# Hartree–Fock gives the electron gas a negative compressibility. What does that mean for the bulk moduli of the alkali metals?

**Question**

For the three-dimensional electron gas, Hartree–Fock theory gives

$$\frac{\kappa_0}{\kappa}=1-\frac{\alpha r_s}{\pi},\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3},$$

where $\kappa_0$ is the compressibility of the free gas. So $d\mu/dn$ turns negative beyond $r_s$ = 6.03. I would like to use $1/\kappa$ as the bulk modulus of Li, Na, K, Rb and Cs, modelling each as a body-centred cubic (bcc) crystal with one conduction electron per atom. Read literally, the formula says that such a metal goes soft as $r_s$ approaches this value and is unstable beyond it.

The derivation replaces the ions by a uniform positive background. At which step is that used? What is the first correction if I put the ions back, and is it small?

**Answer**

The uniform background is used twice: it lets plane waves solve the Hartree–Fock equations, and it sets the electrostatic energy to zero at every density. To first order in the periodic potential, restoring the ions changes the energy through the second step alone. It adds two terms, a Madelung energy that lowers the bulk modulus and a core energy that raises it. In the model metals below, each of them contributes more to the bulk modulus, in magnitude, than exchange does. With both included, the bulk modulus at zero pressure is positive, and the sign change moves to a stretched state of the crystal.

## Conventions

Take $N$ nonrelativistic electrons of mass $m$ at zero temperature, with equal spin populations, in the thermodynamic limit at density $n$. Units are Gaussian, with Bohr radius $a_B=\hbar^2/me^2$ and Hartree energy $E_h=e^2/a_B$. Define

$$\frac1n=\frac{4\pi}{3}r_0^3,\qquad r_s=\frac{r_0}{a_B},\qquad k_F=(3\pi^2n)^{1/3}=\frac{1}{\alpha r_0},$$

with $\alpha$ = 0.521 and $E_F=\hbar^2k_F^2/2m$.

Let $\varepsilon(n)$ be the energy per electron of the whole neutral system. A density derivative compresses the positive charge together with the electrons, so that $\mu=d(n\varepsilon)/dn$ is the cost of adding an electron with its compensating charge. The pressure and the bulk modulus are

$$P=n^2\frac{d\varepsilon}{dn},\qquad B=\frac1\kappa=n\frac{dP}{dn}=n^2\frac{d\mu}{dn}.$$

Each term of $\varepsilon$ below is a power of the density. A term $\varepsilon_p\propto n^p$ contributes

$$B_p=p(p+1)\,n\varepsilon_p,\qquad P_p=\frac{B_p}{p+1}.\tag{1}$$

## Where the background enters

A uniform background leaves the system translationally invariant, so the determinant of plane waves filling the Fermi sphere solves the Hartree–Fock equations. **This is the first use of the assumption.** The orbital energies are

$$\epsilon_k=\frac{\hbar^2k^2}{2m}-\frac{2e^2k_F}{\pi}F\!\left(\frac{k}{k_F}\right),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.$$

Average over the sphere, using $\int_0^1x^2F\,dx=1/4$, and halve the exchange part so that each pair counts once. The energy per electron is

$$\varepsilon=\frac35E_F-\frac{3e^2k_F}{4\pi}+\varepsilon_{\rm es}.\tag{2}$$

The last term collects the Hartree repulsion of the electrons, their attraction to the positive charge, and the repulsion of that charge with itself. For a positive charge density $e\,n_+(\mathbf r)$ and uniform electrons,

$$N\varepsilon_{\rm es}=\frac{e^2}{2}\iint\frac{[n_+(\mathbf r)-n]\,[n_+(\mathbf r')-n]}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{3}$$

**The second use of the assumption is in (3).** Setting $n_+(\mathbf r)=n$, the jellium model, makes (3) vanish at every density, and its derivatives vanish with it.

What remains of (2) is a kinetic term with $p=2/3$ and an exchange term with $p=1/3$. By (1), the kinetic term gives the free-electron modulus

$$B_0=\frac1{\kappa_0}=\frac23nE_F=\frac{E_h}{4\pi\alpha^2a_B^3\,r_s^5},$$

and exchange gives $-ne^2k_F/3\pi$. Their sum is the jellium modulus $B_J$:

$$\frac{B_J}{B_0}=1-\frac{\alpha r_s}{\pi}.\tag{4}$$

This is your formula, with $\alpha/\pi$ = 0.166. The slope of $F$ diverges logarithmically at $x=1$, so the Hartree–Fock density of states vanishes at the Fermi level. That divergence does not reach (4). In $\mu=\epsilon_{k_F}=E_F-e^2k_F/\pi$ the argument of $F$ stays at 1 as the density changes, and $d\mu/dn$ is finite.

The jellium pressure is $P/B_0=3/5-3\alpha r_s/4\pi$, which vanishes at the single value $r_s=4\pi/5\alpha$ = 4.82. At any other density, (4) describes a system held under pressure or tension. A family of metals with different equilibrium densities therefore needs a further parameter, and the ions supply it.

## Putting the ions back

Replace the background by $N$ static ions of charge $+e$ on a bcc lattice of cube edge $a$, so that $n=2/a^3$. The ions repel one another as point charges. An electron sees each ion through the empty-core potential

$$v(r)=\begin{cases}0,&r<r_c,\\[2pt] -e^2/r,&r>r_c.\end{cases}$$

The core radius $r_c$ is a property of the model ion and does not change under compression. The cores are taken not to overlap.

Split the total ionic potential into its spatial mean and a periodic remainder $W$, whose Fourier components sit at the reciprocal lattice vectors $\mathbf G\neq0$. We work to first order in $W$. The shortest such vector has length $G_1=2\sqrt2\,\pi/a$, and $k_Fa=(6\pi^2)^{1/3}$, so $2k_F/G_1$ = 0.877. Since this is below 1, the Fermi sphere touches no Bragg plane, and $W$ couples each occupied plane wave to empty ones of higher energy. Nondegenerate perturbation theory applies.

The Hartree–Fock energy is stationary with respect to the orbitals, so its first-order change is the expectation value of the perturbation in the unperturbed determinant. That determinant has uniform density and $W$ has zero mean, so $W$ contributes nothing at this order. The kinetic and exchange terms of (2) stay as they are. The correction is the energy of the ions in a uniform sea of electrons, which we find by treating the ions as points and then emptying the cores.

### The Madelung term

For point ions we need (3) with each ion's interaction with itself removed. Choose the electrostatic potential to have zero mean. The uniform electron charge then contributes nothing, and the energy per ion is $e/2$ times the potential that all other charges produce at its site.

Use Ewald's splitting, $1/r=\operatorname{erfc}(\eta r)/r+\operatorname{erf}(\eta r)/r$, with any $\eta>0$. Sum the first part over the lattice vectors $\mathbf R$ and subtract its mean, $\pi n/\eta^2$. Sum the second part in reciprocal space without $\mathbf G=0$, and subtract the ion's own contribution, $2\eta/\sqrt\pi$. This gives

$$\varepsilon_M=\frac{e^2}{2}\left[\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{R}-\frac{\pi n}{\eta^2}+4\pi n\sum_{\mathbf G\neq0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{2\eta}{\sqrt\pi}\right]\equiv-M\frac{e^2}{r_0}.\tag{5}$$

The lattice has a single length scale, so $M$ is a pure number. For bcc, $\mathbf R=(a/2)(i,j,l)$ with integers that are all even or all odd, and $\mathbf G=(2\pi/a)(i,j,l)$ with $i+j+l$ even. Eight shells of each sum give $M$ = 0.895929 for $\eta a$ = 2, and $M$ = 0.895929 for $\eta a$ = 2.5.

As a check on sign and size, replace the unit cell by a neutral sphere of radius $r_0$. The central ion attracts the uniform electron cloud with energy $-3e^2/2r_0$, and the cloud repels itself with $+3e^2/5r_0$. The sum corresponds to $M=9/10$, which differs from the lattice value by 0.45 percent.

### The core term

Emptying a core removes the attraction $-e^2/r$ inside the radius $r_c$. With uniform electron density the cost per ion, and hence per electron, is

$$\varepsilon_c=n\int_0^{r_c}\frac{e^2}{r}\,4\pi r^2\,dr=2\pi ne^2r_c^2=\frac{3e^2r_c^2}{2r_0^3}.\tag{6}$$

Write $\rho=r_c/a_B$. Equations (2), (5) and (6) combine to

$$\frac{\varepsilon}{E_h}=\frac{3}{10\alpha^2r_s^2}-\frac{3}{4\pi\alpha r_s}-\frac{M}{r_s}+\frac{3\rho^2}{2r_s^3}.\tag{7}$$

## The corrected bulk modulus

The Madelung term has $p=1/3$ and the core term has $p=1$. Apply (1) and divide by $B_0=nE_h/(3\alpha^2r_s^2)$:

$$\boxed{\;\frac{B}{B_0}=1-\frac{\alpha r_s}{\pi}-\frac43\alpha^2M\,r_s+\frac{9\alpha^2\rho^2}{r_s}\;}\tag{8}$$

The last two terms are the correction to (4). The Madelung term has the same density dependence as exchange and is $4\pi\alpha M/3$ = 1.96 times as large, so going to high density does not make it small by comparison. The two combine into one coefficient,

$$\lambda=\frac{\alpha}{\pi}+\frac43\alpha^2M,$$

whose value is 0.490. For point ions, $\rho=0$, the sign change would move down to $r_s=1/\lambda$ = 2.04. Beyond that density parameter, a positive modulus in (8) is due to the cores.

The pressure follows from the second relation in (1):

$$\frac{P}{B_0}=\frac35-\frac34\lambda r_s+\frac{9\alpha^2\rho^2}{2r_s}.\tag{9}$$

A free crystal has $P=0$. Multiplied by $r_s$, this condition is a quadratic with one positive root,

$$r_s^{\rm eq}=\frac{2}{5\lambda}\left(1+\sqrt{1+\tfrac{75}{2}\,y}\right),\qquad y=\lambda\alpha^2\rho^2.\tag{10}$$

Each core radius thus fixes its own equilibrium density. Conversely, the core radius that holds the crystal at a chosen density obeys

$$\frac{9\alpha^2\rho^2}{r_s^{\rm eq}}=\frac32\lambda r_s^{\rm eq}-\frac65.\tag{11}$$

The derivatives in (8) were taken at fixed $\rho$, so we may now substitute (11) into it:

$$\boxed{\;\left.\frac{B}{B_0}\right|_{P=0}=\frac{\lambda\,r_s^{\rm eq}}{2}-\frac15\;}\tag{12}$$

Equation (8) follows one metal as it is compressed. Equation (12) compares different metals, each at its own equilibrium, and its slope in $r_s$ is opposite in sign to that of (4). By (10), $r_s^{\rm eq}\ge4/(5\lambda)$, so $B\ge B_0/5$ at zero pressure. Every equilibrium of this model is stable against a uniform change of volume.

## How large the correction is

Take five model metals of the alkali kind, monovalent and bcc, with the assumed equilibrium values $r_s$ = 3, 4, 5, 5.5 and 6. Their core radii follow from (11). The results belong to these models and are not data for Li, Na, K, Rb or Cs.

The largest $r_c/r_0$ in the set is 0.468. Half the nearest-neighbour distance is $\sqrt3\,a/4$, or 0.879 $r_0$, so the cores do not overlap.

The first table lists the three interaction terms of (8) in units of $B_0$, followed by the totals without and with the ions.

| $r_s$ | $r_c/a_B$ | exchange | Madelung | core | $B_J/B_0$ | $B/B_0$ |
|---|---|---|---|---|---|---|
| 3 | 1.11 | -0.498 | -0.973 | 1.006 | 0.502 | 0.535 |
| 4 | 1.69 | -0.663 | -1.297 | 1.741 | 0.337 | 0.780 |
| 5 | 2.25 | -0.829 | -1.622 | 2.476 | 0.171 | 1.025 |
| 5.5 | 2.53 | -0.912 | -1.784 | 2.844 | 0.088 | 1.148 |
| 6 | 2.81 | -0.995 | -1.946 | 3.212 | 0.005 | 1.271 |

The second gives the moduli themselves.

| $r_s$ | $B_0$ (GPa) | $B_J$ (GPa) | $B$ (GPa) | $B/B_J$ |
|---|---|---|---|---|
| 3 | 35.5 | 17.8 | 19.0 | 1.07 |
| 4 | 8.42 | 2.83 | 6.57 | 2.32 |
| 5 | 2.76 | 0.471 | 2.83 | 6.01 |
| 5.5 | 1.71 | 0.150 | 1.97 | 13.1 |
| 6 | 1.11 | 0.00537 | 1.41 | 262 |

Subtracting (4) from (12) gives the net correction at equilibrium:

$$\frac{B-B_J}{B_0}=\left(\frac\lambda2+\frac\alpha\pi\right)r_s^{\rm eq}-\frac65.$$

It vanishes at $r_s^{\rm eq}$ = 2.92 and grows linearly from there. In the densest model the two ionic terms nearly cancel, and the modulus rises by 6.5 percent. From $r_s$ = 4 onward, the correction exceeds the jellium modulus that it corrects. At $r_s^{\rm eq}=\pi/\alpha$, where jellium has no stiffness left, the crystal has $B/B_0$ = 1.28.

Equation (12) also gives $B=B_0$ at $r_s^{\rm eq}=12/(5\lambda)$ = 4.90. There the exchange, Madelung and core terms are -0.81, -1.59 and +2.40 in units of $B_0$. A bulk modulus equal to the free-electron value therefore does not imply weak interactions.

## Where the sign change goes

Keep one model metal, with $\rho$ fixed, and expand it uniformly. The modulus (8) passes through zero at

$$r_s^*=\frac{1+\sqrt{1+36y}}{2\lambda},\qquad\text{so that}\qquad\frac{r_s^*}{r_s^{\rm eq}}=\frac54\,\frac{1+\sqrt{1+36y}}{1+\sqrt{1+\tfrac{75}{2}y}}.$$

The last fraction is at most 1, because $36<75/2$. It exceeds $s=\sqrt{24/25}$, because $s$ times its denominator equals $s+\sqrt{s^2+36y}$, which is smaller than its numerator. Hence, whatever the core radius,

$$\sqrt{\frac32}<\frac{r_s^*}{r_s^{\rm eq}}\le\frac54.$$

For the model with equilibrium at $r_s$ = 4, the zero lies at $r_s^*$ = 4.92. For the one at $r_s$ = 6, it lies at 7.37.

The modulus $B/B_0$ is plotted against $r_s$ for these two models, with $\rho$ fixed at 1.69 and 2.81, together with the jellium result (4) and the zero-pressure line (12). Each fixed-core curve crosses that rising line at its own equilibrium density and falls through zero only on further expansion. The jellium line instead reaches zero at $r_s$ = 6.03, where a crystal in equilibrium is stiffer than the free gas.

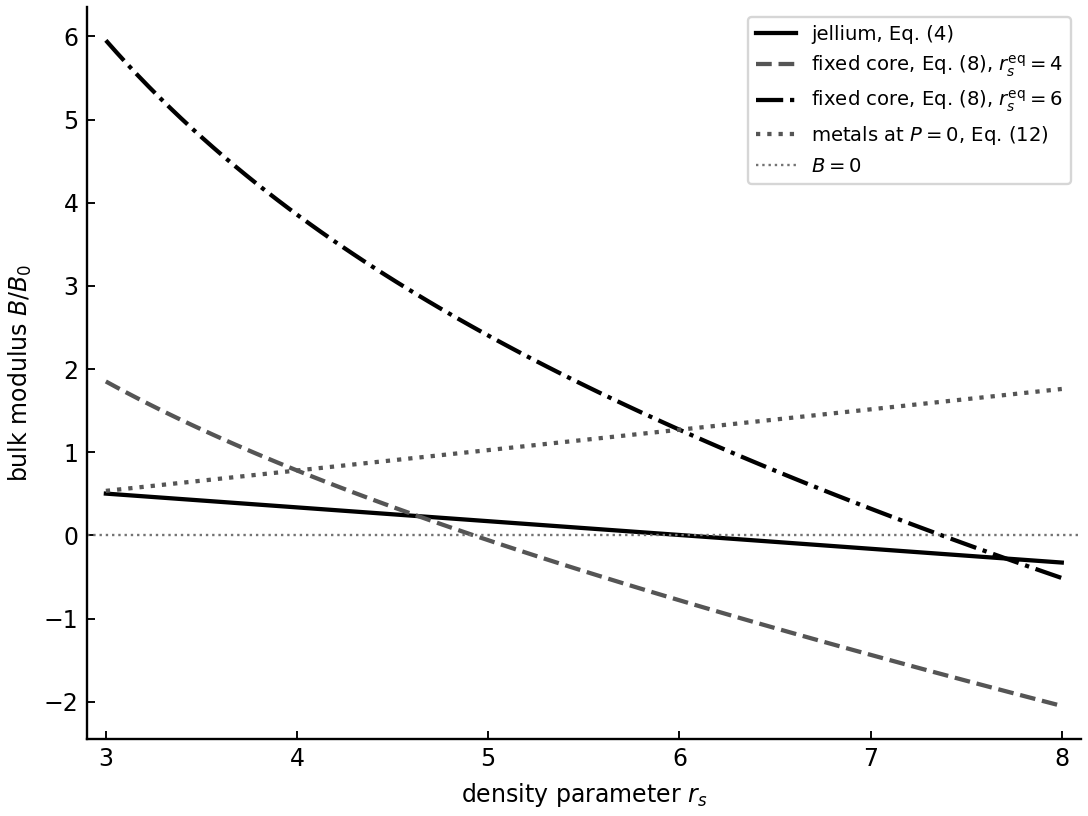

For a static monovalent bcc lattice with fixed empty cores, treated in Hartree–Fock theory at zero temperature and to first order in the periodic potential, the compressibility thus changes sign when the crystal has been stretched to between 1.84 and 1.95 times its equilibrium volume.